# Desorption-limited growth from dichlorosilane without carrier hydrogen

## Model and result

A beam of SiH₂Cl₂ falls on a silicon surface at fixed temperature, and no H₂ is supplied. The surface is modelled as a fixed number of equivalent sites. A site is free, holds one H atom, or holds one Cl atom. The corresponding fractions obey

$$v+\theta_{\rm H}+\theta_{\rm Cl}=1 .$$

The model has two steps, with positive rate constants $A$ and $k_d$.

1. **Adsorption**, at rate $Av^2$ per site. Each event adds one Si atom to the crystal and puts two H and two Cl atoms on the surface. The second order in $v$ is a premise: the rate-determining step needs two free sites, and the four ligands then settle on four sites.
2. **Desorption of HCl**, at rate $k_d\theta_{\rm H}\theta_{\rm Cl}$ per site. Each event removes one H and one Cl atom. The model has no other removal channel.

The net reaction turns each adsorbed SiH₂Cl₂ molecule into one Si atom and two HCl molecules. The surface is clean at $t=0$. The growth rate $G$ counts Si atoms deposited per site and per unit time. One atom per site is called a monolayer (ML).

**Result.** With $q=\sqrt{2\mathit{A}/k_d}$, the steady growth rate is

$$G=\frac{A}{(1+2q)^2}=\frac{A}{\left(1+2\sqrt{2\mathit{A}/k_d}\right)^2}. \tag{1}$$

It rises monotonically with $A$, from $G\simeq A$ at small $A$ to the ceiling $k_d/8$.

## Derivation 1: integrating the rate equations

**Balance.** Both coverages gain two atoms per adsorption and lose one per desorption:

$$\frac{d\theta_{\rm H}}{dt}=\frac{d\theta_{\rm Cl}}{dt}=2Av^2-k_d\theta_{\rm H}\theta_{\rm Cl}. \tag{2}$$

The difference $\theta_{\rm H}-\theta_{\rm Cl}$ is therefore conserved, and it is zero for the clean start. Put $\theta_{\rm H}=\theta_{\rm Cl}=\theta$ and $v=1-2\theta$:

$$\frac{d\theta}{dt}=2\mathit{A}(1-2\theta)^2-k_d\theta^2 . \tag{3}$$

**Change of variable.** Let $y=\theta/v=\theta/(1-2\theta)$. Then $dy/d\theta=1/v^2$ and $v=1/(1+2y)$. Dividing (3) by $v^2$ gives

$$\frac{dy}{dt}=2\mathit{A}-k_dy^2=k_d\,(q^2-y^2). \tag{4}$$

**Integration.** Separate the variables, with $y(0)=0$:

$$t=\int_0^y\frac{dy'}{k_d(q^2-y'^2)}=\frac{1}{k_dq}\,\operatorname{artanh}\frac{y}{q}.$$

Hence

$$y=q\tanh\frac{t}{\tau},\qquad \tau=\frac{1}{k_dq}=\frac{1}{\sqrt{2Ak_d}} .$$

**Growth rate.** Each adsorption deposits one Si atom, so the instantaneous rate is

$$G(t)=Av^2=\frac{A}{\left[1+2q\tanh(t/\tau)\right]^2}. \tag{5}$$

It starts at $A$ and falls as the surface fills. For $t\to\infty$ the hyperbolic tangent tends to 1, which gives (1). The steady fractions are

$$v=\frac{1}{1+2q},\qquad \theta_{\rm H}=\theta_{\rm Cl}=\frac{q}{1+2q}. \tag{6}$$

By (4), $dy/dt$ has the sign of $q-y$. Any other start with equal coverages therefore leads to the same steady state.

## Derivation 2: stationary statistics of a finite surface

This route counts random events on $N$ sites, with $N$ even and $N\ge4$. It uses no differential equation for the coverages.

**States.** Every event changes the numbers of H and Cl atoms equally. After a clean start the surface holds $n$ of each and has $V=N-2n$ free sites, with $0\le n\le N/2$. Assume that hopping makes all arrangements of these atoms equally probable between events.

**Rates by counting.** Each site makes two kinds of attempt, each with a randomly chosen neighbour.

- Adsorption is attempted at rate $A$. It succeeds if both sites are free, which has probability $V(V-1)/[N(N-1)]$. It is forbidden for $V<4$, since four ligands must be placed.
- Desorption is attempted at rate $k_d$. It succeeds if the site holds H and the neighbour holds Cl, which has probability $n^2/[N(N-1)]$.

Summing over the $N$ sites gives the rates of the jumps $n\to n+2$ and $n\to n-1$:

$$u_n=A\,\frac{V(V-1)}{N-1},\qquad d_n=k_d\,\frac{n^2}{N-1}, \tag{7}$$

with $u_n=0$ for $V<4$. Every state can be reached from every other, so this finite Markov chain has a unique stationary distribution $P_n$. Write $w_n=u_nP_n$ and $w_{-1}=0$. The mean growth rate per site is

$$G_N=\frac1N\sum_n w_n . \tag{8}$$

**Balance across a cut.** Separate the states up to $n$ from those above. The cut is crossed upward from $n$ and from $n-1$, and downward from $n+1$. In the stationary state the two flows are equal:

$$d_{n+1}P_{n+1}=w_n+w_{n-1},\qquad 0\le n<N/2 . \tag{9}$$

With $\rho_n=u_n/d_n$ this becomes $w_{n+1}=\rho_{n+1}(w_n+w_{n-1})$. Define $W_n=2w_n+w_{n-1}$. Then

$$W_{n+1}-W_n=(2\rho_{n+1}-1)(w_n+w_{n-1}), \tag{10}$$

where the last factor lies between $W_n/2$ and $W_n$.

**Location of the peak.** By (7), $\rho_n$ does not increase with $n$. So $W_n$ rises while $2\rho>1$ and falls once $2\rho<1$. At fixed $x=n/N$ and for $N\to\infty$,

$$2\rho_n\to q^2\,\frac{(1-2x)^2}{x^2}.$$

In $0<x<1/2$ this equals 1 at the single point

$$x_*=\frac{q}{1+2q}.$$

**Concentration at the peak.** Fix a small $\varepsilon>0$. There is an $\eta$ between 0 and 1, independent of $N$, such that for large $N$:

- for $x\le x_*-\varepsilon$, $2\rho_n\ge1+\eta$, and by (10) each step up in $n$ multiplies $W$ by at least $1+\eta/2$;
- for $x\ge x_*+\varepsilon$, $2\rho_n\le1-\eta$, and each step up in $n$ multiplies $W$ by at most $1-\eta/2$.

Since $u_n\le AN$ and the probabilities sum to 1, $W_n\le2AN$ for all $n$. A state with $|x-x_*|>2\varepsilon$ is separated from the interval $|x-x_*|<\varepsilon$ by a number of such steps proportional to $N$. For these states

$$W_n\le C\,N e^{-cN},$$

with positive $C$ and $c$ independent of $N$.

Equations (7) and (9) give $P_{n+1}\le NW_n/k_d$, and $P_0=W_0/(2AN)$. There are $N/2+1$ states in all, so the total probability outside the window is at most a power of $N$ times $e^{-cN}$. It vanishes as $N\to\infty$. Because $\varepsilon$ is arbitrary, $n/N$ concentrates at $x_*$.

**Growth rate.** By (8), $G_N$ is the mean of $u_n/N$. This quantity is bounded by $A$ and tends uniformly to $A(1-2x)^2$. Therefore

$$\lim_{N\to\infty}G_N=A(1-2x_*)^2=\frac{A}{(1+2q)^2},$$

which is (1).

**Finite surfaces.** For $A=k_d/8$, equation (1) gives $G/k_d$ = 0.03125. Solving for the stationary distribution at this ratio gives:

| $N$ | $G_N/G$ |
|---|---|
| 10 | 1.176 |
| 20 | 1.083 |
| 40 | 1.039 |

## Monotonic rise and ceiling

Equation (1) can be rewritten as

$$\frac{1}{\sqrt G}=\frac{1}{\sqrt A}+\sqrt{\frac{8}{k_d}} . \tag{11}$$

Thus $G$ lies below both $A$ and $k_d/8$. It satisfies $G/A\to1$ for $A\to0$ and $G\to k_d/8$ for $A\to\infty$. Using $dq/dA=q/(2\mathit{A})$,

$$\frac{\partial G}{\partial A}=\frac{1}{(1+2q)^3}>0,$$

so the rise is monotonic.

At the ceiling, H and Cl each cover half the sites. HCl then leaves at rate $k_d/4$ per site, and each Si atom requires two such events, which gives $k_d/8$. This is the desorption-limited regime.

By (11), reaching a fraction $f$ of the ceiling takes

$$A=\frac{k_d}{8}\,\frac{f}{(1-\sqrt f)^2}.$$

For $f$ = 0.9, $A$ must be 342 times $k_d/8$.

The growth rate bends from the line $G=A$ to the ceiling $k_d/8$ over several decades of $A$, as the logarithmic plot of $G/k_d$ against $A/k_d$ shows. Where the two limits cross, at $A=k_d/8$, equation (1) gives only 1/4 of either. The second vertical line marks where $G$ reaches the fraction $f$ = 0.9 of the ceiling.

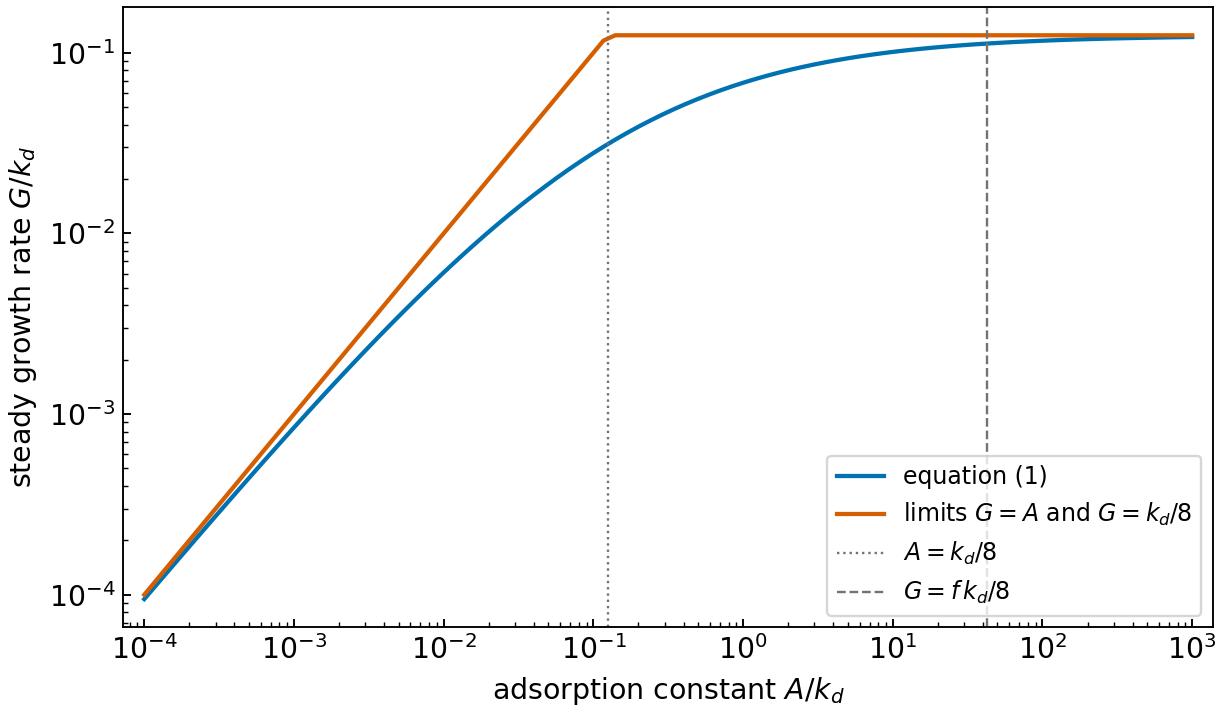

The logarithmic derivatives of (1) are set by the steady free fraction (6):

$$\frac{\partial\ln G}{\partial\ln A}=v,\qquad \frac{\partial\ln G}{\partial\ln k_d}=1-v .$$

Take $A$ independent of temperature and $k_d=\nu\,e^{-E_d/k_BT}$. The apparent activation energy is then

$$E_{\rm app}=-\frac{\partial\ln G}{\partial(1/k_BT)}=(1-v)\,E_d .$$

## A model surface at 650 °C

Write $A=s_0\Phi/n_s$, where $\Phi$ is the beam flux, $s_0$ the sticking probability on the clean surface and $n_s$ the site density. Assume $s_0$ = 0.1, $n_s$ = 7 × 10¹⁴ cm⁻², $\nu$ = 10¹³ s⁻¹ and $E_d$ = 2.5 eV. The numbers below belong to this model surface.

At 650 °C, $k_d$ = 0.225 s⁻¹, and the ceiling is 0.0281 ML/s.

| $\Phi$ ($\mathrm{cm}^{-2}\,\mathrm{s}^{-1}$) | $A$ (s⁻¹) | $v$ | $G$ (ML/s) | $\tau$ (s) | $E_{\rm app}$ (eV) |
|---|---|---|---|---|---|
| 10¹⁴ | 0.0143 | 0.584 | 0.00487 | 12.5 | 1.04 |
| 10¹⁵ | 0.143 | 0.307 | 0.0135 | 3.95 | 1.73 |
| 10¹⁶ | 1.43 | 0.123 | 0.0216 | 1.25 | 2.19 |
| 10¹⁷ | 14.3 | 0.0425 | 0.0258 | 0.395 | 2.39 |

The last tenfold increase in flux raises the growth rate by a factor of 1.19, to a fraction 0.917 of the ceiling.

## What each route assumes

**Both routes**

- The sites are equivalent and fixed in number, and H and Cl compete for them.
- $A$ and $k_d$ do not depend on coverage or time.
- Adsorption is second order in free sites, and every adsorbed Si atom stays in the crystal.
- H and Cl arrive from SiH₂Cl₂ and leave as HCl. There is no H₂ adsorption, no H₂ desorption and no SiCl₂ desorption.
- The initial H and Cl coverages are equal.

The last premise affects the ceiling. For a conserved difference $\delta=\theta_{\rm H}-\theta_{\rm Cl}$, the steady state of (2) obeys

$$2Av^2=\frac{k_d}{4}\left[(1-v)^2-\delta^2\right].$$

The right side is bounded, so $v\to0$ as $A\to\infty$, and $G=Av^2$ tends to $k_d(1-\delta^2)/8$.

**Route 1**

- The coverages are continuous and do not fluctuate.
- The rates are postulated to be products of mean coverages (the law of mass action).
- Stationarity is not assumed. It follows from the transient (5), which also supplies the time scale $\tau$.

**Route 2**

- Events are discrete and memoryless, with constant attempt rates.
- Hopping randomises the arrangement between events. The pair probabilities in (7) follow from this by counting, and $n$ is allowed to fluctuate.
- Adsorption is forbidden when fewer than four sites are free.
- The long-time limit is taken first and $N\to\infty$ second. The route supplies $G_N$ at finite $N$, and the concentration of $P_n$ proves that mean rates become products of mean coverages in the limit.